# Apparent activation energy of a Gaussian barrier population

A charge-trap layer holds electrons behind thermal barriers that differ from trap to trap. Let the barrier heights $E$ follow a normal distribution with mean $E_0$ and standard deviation $s$, and let each electron escape at the first-order rate $\nu\,e^{-E/k_BT}$. The initial loss rate per stored electron and its apparent activation energy are then

$$\langle\Gamma\rangle=\nu\exp\!\left[-\frac{E_0}{k_BT}+\frac{s^2}{2k_B^2T^2}\right],\qquad E_{\rm app}=E_0-\frac{s^2}{k_BT}.$$

Since physical barriers are not negative, the use of these formulas needs a condition. Barriers below zero must carry a negligible share of the *loss rate*, which is a stronger demand than a negligible share of the *traps*. Section 5 derives this condition and the corrections that go with it.

## 1. Premises and conventions

1. Each trap considered holds one electron at time $t=0$. The electrons escape independently of one another, and an escaped electron is not recaptured.
2. An electron behind a barrier $E$ has the escape probability per unit time
$$\Gamma(E)=\nu\,e^{-\beta E},\qquad \beta=\frac{1}{k_BT}.$$
Here $T$ is the absolute temperature and $k_B$ the Boltzmann constant. The attempt rate $\nu$ is the same for all traps and does not depend on $T$.
3. The barriers of the traps occupied at $t=0$ have the probability density
$$p(E)=\frac{1}{s\sqrt{2\pi}}\exp\!\left[-\frac{(E-E_0)^2}{2s^2}\right],\qquad s>0.$$
The values $E_0$ and $s$ do not depend on $T$. The same initial filling is therefore prepared before each measurement, whatever the temperature of that measurement.
4. The density first extends over the whole real line. Section 5 replaces it by a density that vanishes for $E<0$.

Angle brackets denote an average over the initially occupied traps, $\langle f\rangle=\int f(E)\,p(E)\,dE$. The apparent activation energy is defined as the negative local slope of an Arrhenius plot:

$$E_{\rm app}=-\frac{d\ln\langle\Gamma\rangle}{d\beta}=k_BT^2\,\frac{d\ln\langle\Gamma\rangle}{dT}.$$

The two forms agree because $d\beta/dT=-1/(k_BT^2)$. For a single barrier, $s\to0$, the definition returns the barrier itself.

Two standard functions are needed, the normal density and its cumulative integral:

$$\varphi(x)=\frac{e^{-x^2/2}}{\sqrt{2\pi}},\qquad \Phi(x)=\int_{-\infty}^{x}\varphi(y)\,dy.$$

The dimensionless width $a=\beta s=s/k_BT$ compares the spread of the barriers with the thermal energy.

## 2. Why the initial loss rate is a mean of rates

By premises 1 and 2, an electron behind barrier $E$ is still trapped at time $t$ with probability $e^{-\Gamma(E)t}$. Out of $N_0$ electrons, the expected number left is

$$N(t)=N_0\,\langle e^{-\Gamma t}\rangle .$$

The fraction lost per unit time, counted from the start, is

$$\frac{N_0-N(t)}{N_0\,t}=\left\langle\frac{1-e^{-\Gamma t}}{t}\right\rangle .$$

For $t>0$ the quantity inside the average lies between $0$ and $\Gamma$, because $1-e^{-x}\le x$ for $x\ge0$. As $t\to0$ it tends to $\Gamma$. Section 3 shows that $\langle\Gamma\rangle$ is finite, so the dominated convergence theorem permits the limit to be taken inside the average:

$$-\frac{1}{N_0}\frac{dN}{dt}\bigg|_{t=0}=\langle\Gamma\rangle .$$

The initial loss rate per stored electron is thus the arithmetic mean of the individual rates. For $s>0$ it exceeds the rate at the mean barrier, because $e^{-\beta E}$ is strictly convex in $E$.

## 3. The Gaussian average

Measure each barrier from the mean in units of the width, $E=E_0+su$. Then $p(E)\,dE=\varphi(u)\,du$, and

$$\langle\Gamma\rangle=\nu\,e^{-\beta E_0}\,\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{\infty}\exp\!\left[-\frac{u^2}{2}-au\right]du .$$

Completing the square in the exponent gives

$$-\frac{u^2}{2}-au=-\frac{(u+a)^2}{2}+\frac{a^2}{2}.$$

The last term does not depend on $u$ and leaves the integral as a factor $e^{a^2/2}$. With $v=u+a$ the remaining integral is $\int_{-\infty}^{\infty}\varphi(v)\,dv=1$. Hence

$$\boxed{\;\langle\Gamma\rangle=\nu\,e^{-\beta E_0+\beta^2s^2/2}\;}$$

This is finite for every finite $\beta$, as section 2 required. Relative to a trap at the mean barrier, the population initially loses charge faster by the factor $e^{a^2/2}$, which exceeds one for any nonzero width.

## 4. The apparent activation energy

The logarithm of the mean rate is a quadratic polynomial in $\beta$:

$$\ln\frac{\langle\Gamma\rangle}{\nu}=-\beta E_0+\frac{\beta^2s^2}{2}.$$

Its negative derivative is

$$\boxed{\;E_{\rm app}=E_0-\beta s^2=E_0-\frac{s^2}{k_BT}\;}$$

The correction to the rate exponent contains $s^2/2$, while the correction to the activation energy contains $s^2$. The factor two comes from differentiating $\beta^2$. Dividing the rate exponent by $-\beta$ would give $E_0-\beta s^2/2$, which is not the negative slope of the plot.

### Which traps carry the loss

The share of the initial loss that comes from barriers near $E$ is described by the rate-weighted density

$$p_\Gamma(E)=\frac{\Gamma(E)\,p(E)}{\langle\Gamma\rangle}.$$

The completed square of section 3 shows its form at once. In the variable $u$ it is $\varphi(u+a)$, a normal density centred at $u=-a$. In energy, its centre is $E_0-as=E_0-\beta s^2$ and its standard deviation is again $s$. The apparent activation energy is therefore the mean barrier of the electrons that leave first.

Because $p_\Gamma$ is symmetric about $E_{\rm app}$, half of the initial loss comes from traps with $E<E_{\rm app}$. In the population itself these traps make up the fraction

$$\Phi\!\left(\frac{E_{\rm app}-E_0}{s}\right)=\Phi(-a),$$

which is below one half and falls as the distribution becomes wider or the temperature lower.

### The apparent prefactor

A straight line drawn tangent to the Arrhenius plot has the form $\nu_{\rm app}e^{-\beta E_{\rm app}}$ at the point of contact. Setting this equal to $\langle\Gamma\rangle$ gives

$$\ln\frac{\nu_{\rm app}}{\nu}=-\beta E_0+\frac{\beta^2s^2}{2}+\beta\,(E_0-\beta s^2)=-\frac{a^2}{2}.$$

The tangent thus yields a prefactor smaller than the attempt rate by the factor $e^{-a^2/2}$. A low fitted prefactor can therefore follow from a spread of barriers, with no change in $\nu$.

If premise 2 is altered so that $\nu\propto T^n$, then $\ln\nu$ contains $-n\ln\beta$. Its negative derivative adds $n/\beta=nk_BT$ to $E_{\rm app}$.

## 5. The floor at zero barrier

Read $\nu$ as the number of attempts per unit time and $e^{-\beta E}$ as the probability that an attempt succeeds. A probability cannot exceed one, so $E\ge0$ is required. The normal density has a tail below zero, and the factor $e^{-\beta E}$ magnifies that tail.

Remove the tail and renormalise the rest. The fraction of the original density above zero is $\Phi(E_0/s)$, so the new density is

$$p_+(E)=\frac{p(E)}{\Phi(E_0/s)}\quad(E\ge0),\qquad p_+(E)=0\quad(E<0).$$

The integral of section 3 now starts at $u=-E_0/s$, which is $v=-z$ with

$$z=\frac{E_0}{s}-a=\frac{E_0-\beta s^2}{s}.$$

Since $\int_{-z}^{\infty}\varphi(v)\,dv=\Phi(z)$, the mean rate becomes

$$\langle\Gamma\rangle_+=\langle\Gamma\rangle\,\frac{\Phi(z)}{\Phi(E_0/s)} .$$

The function $\Phi$ increases and $z<E_0/s$, so the ratio is below one. Its denominator is at most one, so the ratio is at least $\Phi(z)=1-\Phi(-z)$. Together,

$$0\le 1-\frac{\langle\Gamma\rangle_+}{\langle\Gamma\rangle}\le\Phi(-z).$$

The bound $\Phi(-z)$ is the weight of $p_\Gamma$ below zero. It is larger than $\Phi(-E_0/s)$, the weight of $p$ below zero. A small number of negative barriers in the population is therefore not sufficient, and the rate-weighted number has to be small.

For the activation energy, take the negative derivative of $\ln\langle\Gamma\rangle_+$. The denominator $\Phi(E_0/s)$ does not depend on $\beta$, and $dz/d\beta=-s$. This gives

$$E_{{\rm app},+}=E_0-\beta s^2+s\,\frac{\varphi(z)}{\Phi(z)} .$$

The simple result for $E_{\rm app}$ applies when the last term is small compared with $E_0-\beta s^2$.

The formulas also show what happens on cooling. The whole-line result reaches zero at

$$T_*=\frac{s^2}{k_BE_0}$$

and is negative below this temperature. There it would make the mean rate rise on cooling. With the floor in place, $E_{{\rm app},+}$ is a rate-weighted mean of non-negative energies and stays positive. The change of sign is thus produced by the negative barriers and not by the traps with $E\ge0$.

## 6. Reading a curved Arrhenius plot

The remaining sections use the whole-line density unless the floor is named. Differentiating $E_{\rm app}$ once more gives

$$\frac{d^2\ln\langle\Gamma\rangle}{d\beta^2}=s^2,\qquad \frac{dE_{\rm app}}{dT}=\frac{s^2}{k_BT^2}.$$

The plot of $\ln\langle\Gamma\rangle$ against $\beta$ is a parabola that opens upward, and its slope energy rises with temperature.

**Two temperatures.** Let the initial rates be known at $\beta_1$ and $\beta_2$. The energy found from the straight line through the two points is

$$S_{12}=-\frac{\ln\langle\Gamma\rangle_2-\ln\langle\Gamma\rangle_1}{\beta_2-\beta_1}=E_0-\frac{s^2(\beta_1+\beta_2)}{2},$$

because $\beta_2^2-\beta_1^2=(\beta_2-\beta_1)(\beta_2+\beta_1)$. It equals $E_{\rm app}$ at the midpoint in $\beta$, not at the midpoint in $T$.

**Three temperatures.** A third point gives a second slope energy $S_{23}$. Subtraction removes $E_0$ and leaves the width:

$$s^2=\frac{2\,(S_{12}-S_{23})}{\beta_3-\beta_1}.$$

The mean barrier then follows from $E_0=S_{12}+s^2(\beta_1+\beta_2)/2$. Neither step needs a value of $\nu$.

**Extrapolation.** Extend the tangent at $\beta_1$ to another inverse temperature $\beta$. The difference between the parabola and the tangent is

$$\ln\langle\Gamma\rangle(\beta)-\ln\langle\Gamma\rangle_{\rm tangent}(\beta)=\frac{s^2(\beta-\beta_1)^2}{2}\ge0 .$$

The tangent underestimates the initial loss rate on both sides of the point of contact. In a retention estimate from a hot bake, this error makes the initial loss at the lower temperature look too slow.

## 7. How long the loss stays initial

The shallow traps empty first, so the loss rate falls with time. Let $J(t)=-\dot N(t)/N_0$. The difference quotients of $e^{-\Gamma t}$ are again bounded by $\Gamma$, so differentiation inside the average gives

$$J(t)=\langle\Gamma e^{-\Gamma t}\rangle,\qquad J(0)=\langle\Gamma\rangle .$$

The inequality $1-x\le e^{-x}\le1$ for $x\ge0$ then yields

$$\langle\Gamma\rangle-t\,\langle\Gamma^2\rangle\le J(t)\le\langle\Gamma\rangle .$$

The second moment needs no new integral. Because $\Gamma^2=\nu^2e^{-2\beta E}$, it follows from section 3 with $\beta$ replaced by $2\beta$ and $\nu$ by $\nu^2$:

$$\langle\Gamma^2\rangle=\nu^2e^{-2\beta E_0+2\beta^2s^2},\qquad \frac{\langle\Gamma^2\rangle}{\langle\Gamma\rangle}=\langle\Gamma\rangle\,e^{a^2}.$$

To keep $J(t)$ within a fraction $\delta$ of its initial value, it is therefore sufficient to measure up to

$$t_\delta=\frac{\delta\,e^{-a^2}}{\langle\Gamma\rangle}.$$

The charge lost by then is at most the fraction $\langle\Gamma\rangle t_\delta=\delta\,e^{-a^2}$. The wider the distribution, the smaller the part of the charge that tests the initial formula.

The floor of section 5 does not spoil this window. It multiplies $\langle\Gamma^2\rangle/\langle\Gamma\rangle$ by $\Phi(z-a)/\Phi(z)$, which is below one, so the same $t_\delta$ remains sufficient.

The time $1/\langle\Gamma\rangle$ is not the time after which a fraction $1/e$ remains. The function $e^{-xt}$ is convex in $x$, and Jensen's inequality gives

$$\frac{N(t)}{N_0}=\langle e^{-\Gamma t}\rangle\ge e^{-\langle\Gamma\rangle t}.$$

For $s>0$ and $t>0$ the inequality is strict. The population keeps more charge than a single exponential with the same initial rate.

## 8. Illustration: a model hafnium oxide trap layer at 200 °C

Take a model charge-trap layer of hafnium oxide with an assumed mean barrier of 1.6 eV, an assumed standard deviation of 0.12 eV and an assumed attempt rate of 10¹³ s$^{-1}$. The results below belong to this model. The absolute temperature is 473.15 K, so $k_BT$ is 0.04077 eV and $a=s/k_BT$ is 2.94.

**Activation energy.** The correction $s^2/k_BT$ is 0.353 eV. Subtracting it from the mean barrier gives

$E_{\rm app}$ = 1.247 eV.

**Initial rate.** The steps from the mean barrier to the population mean are:

| Quantity | Value |
|---|---|
| rate at the mean barrier, $\nu e^{-\beta E_0}$ | 9.07 × 10⁻⁵ s$^{-1}$ |
| enhancement by the spread, $e^{a^2/2}$ | 76.0 |
| initial mean rate, $\langle\Gamma\rangle$ | 0.00689 s$^{-1}$ |
| apparent prefactor, $\nu e^{-a^2/2}$ | 1.32 × 10¹¹ s$^{-1}$ |

Half of the initial loss comes from the traps below $E_{\rm app}$, which are a fraction 0.00162 of the population.

**Floor at zero.** The distance of $E_{\rm app}$ from zero is $z$ = 10.4 standard deviations. The weight below zero is 7.4 × 10⁻⁴¹ in the population and 1.4 × 10⁻²⁵ in the rate-weighted density. The floor raises the apparent energy by 1.7 × 10⁻²⁵ eV. Both corrections are negligible here, since the relative change of the rate and that of the energy are each below one part in a million. The temperature $T_*$ at which the whole-line formula would lose its meaning as a positive energy is 104 K, below the temperature of the layer.

At what temperature does the floor begin to change the apparent activation energy? The plot shows $E_{\rm app}$ and $E_{{\rm app},+}$ against temperature, with the mean barrier fixed at 1.6 eV and the standard deviation at 0.12 eV. The two curves run together at the temperature of the layer and separate only near $T_*$, where the whole-line result passes through zero while the result with the floor stays positive.

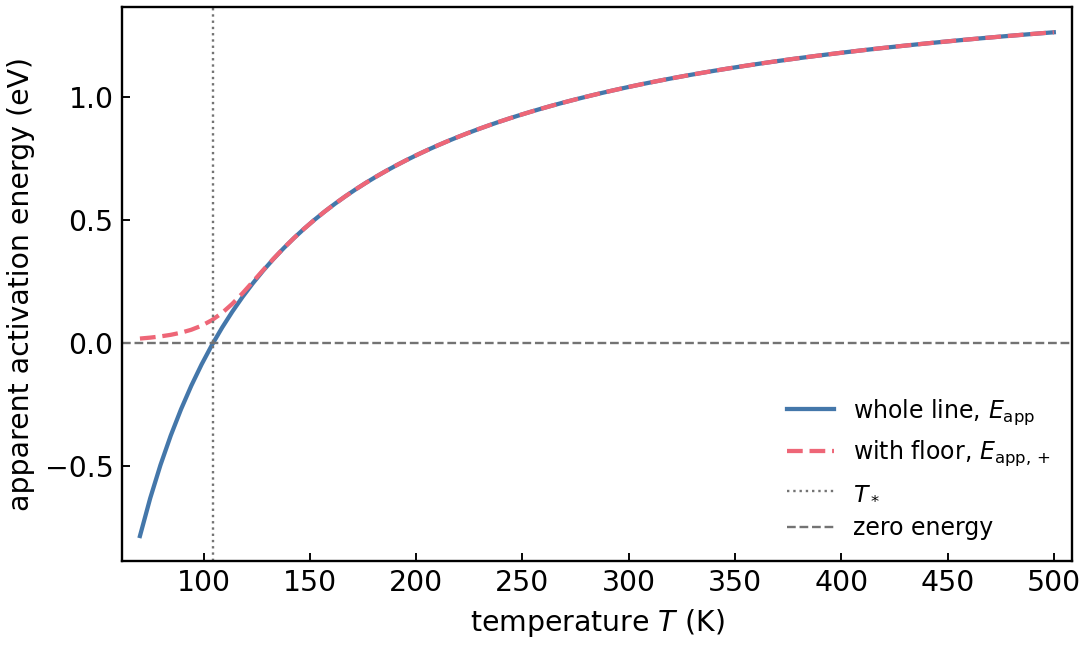

**Initial window.** For a tolerance $\delta$ = 0.1, the sufficient measuring time $t_\delta$ is 0.00251 s. Direct integration over the barriers gives a loss rate at that time of 0.968 times its initial value, within the tolerance. At the later time $1/\langle\Gamma\rangle$, which is 145 s, the layer still holds a fraction 0.879 of its charge. A single exponential with the same initial rate would leave 0.368.